# On/off current ratio of a DRAM access transistor: limits and scaling

## 1. Premises and result

A storage capacitor $C_s$, constant in voltage, is written from 0 to $V_0$ in a conducting time $t_w$. The transistor is then off for $t_r$, during which the stored level may fall by $\Delta V_r$. Write $\Delta V_w=V_0$. All currents are positive magnitudes and, unless marked as starting values, time means over their own interval.

Ideal case: the transistor carries all the charge in both intervals. Charge balance gives

$$I_{on}t_w=C_s\Delta V_w,\qquad I_{off}t_r=C_s\Delta V_r .$$

Division gives

$$\boxed{\;r\equiv\frac{I_{on}}{I_{off}}=\frac{t_r}{t_w}\,\frac{\Delta V_w}{\Delta V_r}\;}$$

- $C_s$ cancels at fixed times and fixed voltage windows.
- Each current by itself is proportional to $C_s$.
- As a specification, $I_{on}\ge C_s\Delta V_w/t_w$ and $I_{off}\le C_s\Delta V_r/t_r$. Hence $I_{on}/I_{off}\ge r$ is necessary. It is not sufficient: dividing both currents by a common factor keeps the ratio and can break the write condition.

## 2. Dimensional analysis

Seven quantities ($I_{on},I_{off},t_r,t_w,\Delta V_w,\Delta V_r,C_s$) are built from three independent dimensions: current, time, voltage. Four groups follow:

$$\rho=\frac{I_{on}}{I_{off}},\quad \tau=\frac{t_r}{t_w},\quad \nu=\frac{\Delta V_w}{\Delta V_r},\quad \kappa=\frac{I_{on}t_w}{C_s\Delta V_w}.$$

Dimensions alone allow $\rho=F(\tau,\nu,\kappa)$, so they do not remove $C_s$. The two charge balances do: the first sets $\kappa=1$, the second sets $I_{off}t_r/(C_s\Delta V_r)=\kappa\tau\nu/\rho=1$, and together they give $\rho=\tau\nu$.

The same fact as a symmetry: multiply $C_s$ and all currents by $\lambda$. Both balances keep their form, and $\rho$ is unchanged.

A second capacitance or a current held fixed breaks this symmetry. Two such quantities are treated below:

- bit-line capacitance $C_b$, which adds the group $C_b/C_s$;
- a leakage $I_L$ outside the transistor channel, which adds $I_Lt_r/(C_s\Delta V_r)$.

If $C_b$ and $I_L$ are scaled by $\lambda$ as well, $\rho$ is again unchanged.

## 3. Sensing: capacitance returns through the allowed loss

Precharge the bit line to $V_h/2$, where $V_h\ge V_0$ is the high write level. Connect a cell at voltage $V$. Charge conservation gives the bit-line signal

$$\frac{C_s}{C_s+C_b}\left(V-\frac{V_h}{2}\right).$$

Require at least $s>0$. The lowest readable cell voltage is

$$V_c=\frac{V_h}{2}+s\left(1+\frac{C_b}{C_s}\right),\qquad \Delta V_r=V_0-V_c .$$

Define the large-capacitance window $\Delta_\infty=V_0-V_h/2-s>0$. Then

$$\Delta V_r=\Delta_\infty\left(1-\frac{C_m}{C_s}\right),\qquad C_m=\frac{sC_b}{\Delta_\infty},$$

$$r=\frac{r_\infty}{1-C_m/C_s},\qquad r_\infty=\frac{t_r}{t_w}\frac{V_0}{\Delta_\infty}.$$

**Written level.** At fixed $V_c$, $r=(t_r/t_w)\,V_0/(V_0-V_c)$.

- $V_0\to V_c$ from above: $r$ diverges as $(t_r/t_w)\,V_c/(V_0-V_c)$, with the next term $t_r/t_w$.
- $V_0\gg V_c$, formally: $r\to(t_r/t_w)(1+V_c/V_0+\dots)$.
- Crossover, where $V_0/(V_0-V_c)=2$: $V_0=2V_c$.

Since $V_c>V_h/2\ge V_0/2$, the crossover lies above every permitted $V_0$. Therefore

$$r>2\,\frac{t_r}{t_w}.$$

A larger $V_0$ lowers $r$ here, although $r\propto\Delta V_w$ at fixed $\Delta V_r$: the window $\Delta V_r$ grows by a larger fraction than $V_0$.

## 4. Fixed leakage: the combined law

Let a constant $I_L$ discharge the node in both intervals. The transistor must overcome it during the write and leave room for it during retention:

$$I_{on}=\frac{C_sV_0}{t_w}+I_L,\qquad I_{off}=\frac{C_s\Delta V_r}{t_r}-I_L .$$

Insert $C_s\Delta V_r=\Delta_\infty C_s-sC_b$ and collect $C_s$:

$$\boxed{\;\rho=r_\infty\,\frac{C_s+C_w}{C_s-C_0}\;},\qquad C_0=\frac{sC_b+I_Lt_r}{\Delta_\infty},\quad C_w=\frac{I_Lt_w}{V_0}.$$

A solution with $I_{off}>0$ needs $C_s>C_0$.

**Large $C_s$.**

$$\rho=r_\infty\left[1+\frac{C_0+C_w}{C_s}+O(C_s^{-2})\right].$$

The ratio loses its dependence on $C_s$ in this limit.

**$C_s$ near $C_0$.**

$$\rho=r_\infty\left[1+\frac{C_0+C_w}{C_s-C_0}\right].$$

The second term diverges; the correction to it is the constant 1.

**Crossover.** $\rho=2r_\infty$ at $C_s=2C_0+C_w$.

**Local exponent.**

$$\frac{d\ln\rho}{d\ln C_s}=-\frac{C_s(C_0+C_w)}{(C_s+C_w)(C_s-C_0)}.$$

## 5. Times and loss window

At fixed $C_s$ and $\Delta V_r$ the combined law reads

$$\rho=r\,\frac{1+t_w/t_L}{1-t_r/t_{max}},\qquad t_L=\frac{C_sV_0}{I_L},\quad t_{max}=\frac{C_s\Delta V_r}{I_L}.$$

**Off time.**

- $t_r\ll t_{max}$: $\rho$ is linear in $t_r$, with correction factor $1+t_r/t_{max}$.
- $t_r\to t_{max}$: $\rho$ diverges, because $I_L$ alone uses up the window.
- Crossover, twice the linear law: $t_r=t_{max}/2$.

**Write time.**

- $t_w\ll t_L$: $\rho\propto1/t_w$, with correction factor $1+t_w/t_L$.
- $t_w\gg t_L$: $I_{on}\to I_L$, so $\rho$ tends to the constant $I_L/I_{off}$; the relative correction is $t_L/t_w$.
- Crossover: $t_w=t_L$.

**Loss window.** The retention factor is $1/[1-I_Lt_r/(C_s\Delta V_r)]$.

- Large $\Delta V_r$: $\rho\propto1/\Delta V_r$, with correction factor $1+I_Lt_r/(C_s\Delta V_r)$.
- Small $\Delta V_r$: divergence at $I_Lt_r/C_s$.
- Crossover, factor 2: $\Delta V_r=2I_Lt_r/C_s$.

**Write slot.** Let the transistor conduct after a dead time $t_d$ within a slot $T_s$, so $t_w=T_s-t_d$. Then

$$\frac1{t_w}=\frac1{T_s}\,\frac1{1-t_d/T_s}.$$

For $T_s\gg t_d$ the factor is $1+t_d/T_s$ to first order; for $T_s\to t_d$ it diverges; it equals 2 at $T_s=2t_d$.

## 6. Mean current versus starting current

Take $I_L=0$ and a resistive model: conductance $G_{on}$ to $V_h$ during the write, $G_{off}$ to 0 V during retention. Define $w=V_0/V_h<1$, $d=\Delta V_r/V_0$ and $L(u)=-\ln(1-u)$. The exponential solutions give

$$G_{on}=\frac{C_s}{t_w}L(w),\qquad G_{off}=\frac{C_s}{t_r}L(d).$$

The starting currents are $G_{on}V_h$ and $G_{off}V_0$. Their ratio is

$$\frac{I_{on}(0)}{I_{off}(0)}=r\,\frac{L(w)/w}{L(d)/d}.$$

- $C_s$ cancels here too, at fixed $w$ and $d$.
- Small $w,d$: $L(u)/u=1+u/2+\dots$, so the factor on $r$ is $1+(w-d)/2+\dots$.
- $w\to1$: with $\epsilon=1-w$, $L(w)/w=\ln(1/\epsilon)\,(1+\epsilon+\dots)$. At fixed $t_w$, $C_s$ and $V_h$, the starting write current grows logarithmically as the write is made more complete.
- $d\to1$, formally: $L(d)/d$ diverges logarithmically, so at fixed $w$ the factor on $r$ tends to zero.
- Crossover for either fraction, $L(u)/u=2$: $u=$ 0.797.

## 7. Gate swing

Read both mean currents from one transfer curve $I(V_g)$ whose slope obeys $d\ln I/dV_g\le q/(nk_BT)$, with $q$ the elementary charge and $n$ the slope factor. Integration from off to on gives

$$\Delta V_g\ge\frac{nk_BT}{q}\ln\rho .$$

Doubling $t_r$ at fixed $\Delta V_r$ raises this bound by

$$\frac{nk_BT}{q}\left[\ln2+\ln\frac{1-t_r/t_{max}}{1-2t_r/t_{max}}\right],\qquad 2t_r<t_{max}.$$

The first term comes from the ideal law, the second from $I_L$.

## 8. Numbers: self-refresh every 256 ms

Set $t_r$ equal to the full refresh interval. The actual off time is shorter by the time the row is on, and $\rho$ increases with $t_r$, so this choice gives an upper value of the required ratio.

The remaining inputs are assumed parameters of a model cell:

| Assumed parameter | Value |
|---|---|
| conducting write time $t_w$ | 10 ns |
| high write level $V_h$ | 1.0 V |
| written level $V_0$ | 0.95 V |
| storage capacitance $C_s$ | 10 fF |
| bit-line capacitance $C_b$ | 40 fF |
| required signal $s$ | 60 mV |
| fixed leakage $I_L$ | 1 fA |
| dead time $t_d$ | 2 ns |
| slope factor $n$ | 1.2 |
| temperature $T$ | 358 K |

**Ideal law.** The lowest readable level is $V_c=$ 0.800 V, which leaves $\Delta V_r=$ 0.150 V. With $t_r/t_w=$ 2.56 × 10⁷, the required ratio is $r=$ 1.62 × 10⁸.

The mean currents are $I_{on}=$ 0.950 µA and $I_{off}=$ 5.86 fA. Doubling $C_s$ at this same $\Delta V_r$ doubles both and leaves $r$ unchanged.

**With fixed leakage.** The permitted channel leakage drops to 4.86 fA, and the required ratio rises to $\rho=$ 1.95 × 10⁸. The large-capacitance limit is $r_\infty=$ 6.24 × 10⁷.

The crossover of the combined law between its pole and its large-capacitance limit is shown by plotting $\rho$ against $C_s$, with $t_r=$ 256 ms, $C_b=$ 40 fF, $I_L=$ 1 fA and the other parameters of the model cell held fixed. The diverging term alone meets the constant $r_\infty$ at $C_s=2C_0+C_w=$ 13.6 fF, where the full ratio is twice $r_\infty$. To the left the ratio climbs steeply towards the pole, and to the right it flattens towards $r_\infty$.

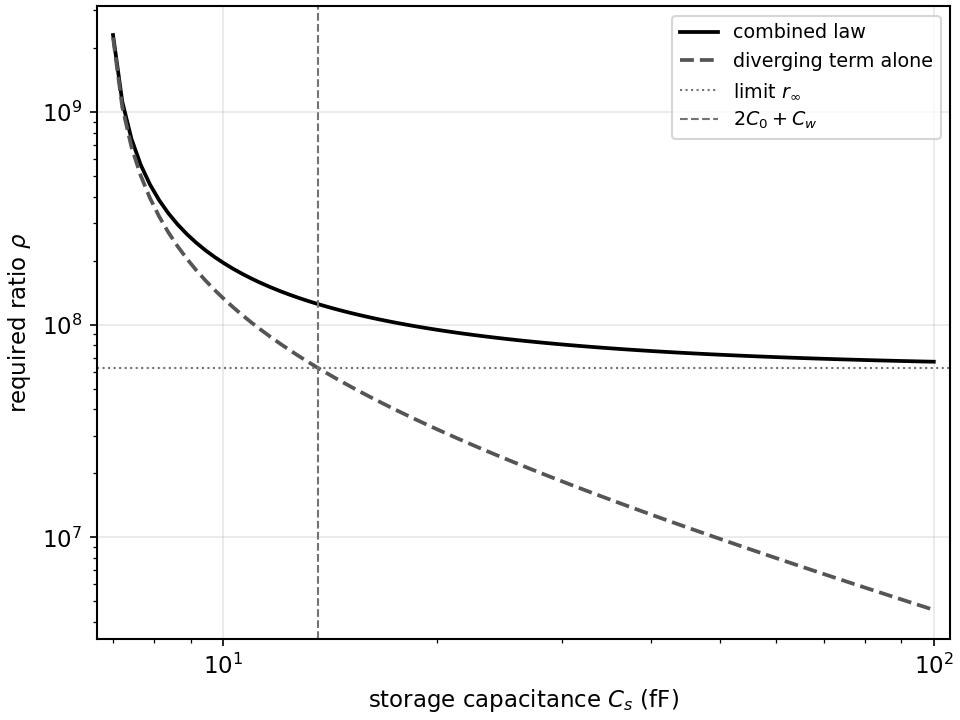

**Crossovers of the model cell.**

| Quantity | Crossover | Value there | Value in the cell |
|---|---|---|---|
| $C_s$ | $2C_0+C_w$ | 13.6 fF | 10 fF |
| $V_0$ | $2V_c$ | 1.60 V | 0.95 V |
| $t_r$ | $t_{max}/2$ | 750 ms | 256 ms |
| $t_w$ | $t_L$ | 9.50 s | 10 ns |
| $\Delta V_r$ | $2I_Lt_r/C_s$ | 51.2 mV | 150 mV |
| $T_s$ | $2t_d$ | 4 ns | 12 ns |

**Reading the table.**

- The cell lies below the capacitance crossover. The pole is at $C_0=$ 6.81 fF and the local exponent is −2.14: with sensing included, the ratio depends on $C_s$.
- The refresh interval lies on the linear side of its crossover. Leakage multiplies the ideal ratio by 1.21.
- The write time lies on the inverse-law side; its leakage correction is $t_w/t_L=$ 1.05 × 10⁻⁹.
- The dead time multiplies the ratio estimated from the whole slot by 1.20.

**Starting currents.** In the resistive model with $I_L=0$, $w=$ 0.950 lies above the crossover fraction and $d=$ 0.158 below it. The starting-current ratio is 2.90 times $r$.

**Gate swing.** The slope bound requires $\Delta V_g\ge$ 0.707 V. Doubling the refresh interval adds 34.2 mV, of which 25.7 mV belongs to the ideal law.

For mean currents, the capacitance cancels when the voltage windows are fixed and the leakage is either carried by the transistor or scaled with $C_s$. A fixed bit line and a fixed leakage bring $C_s$ back through the pole $C_0$ and the write term $C_w$.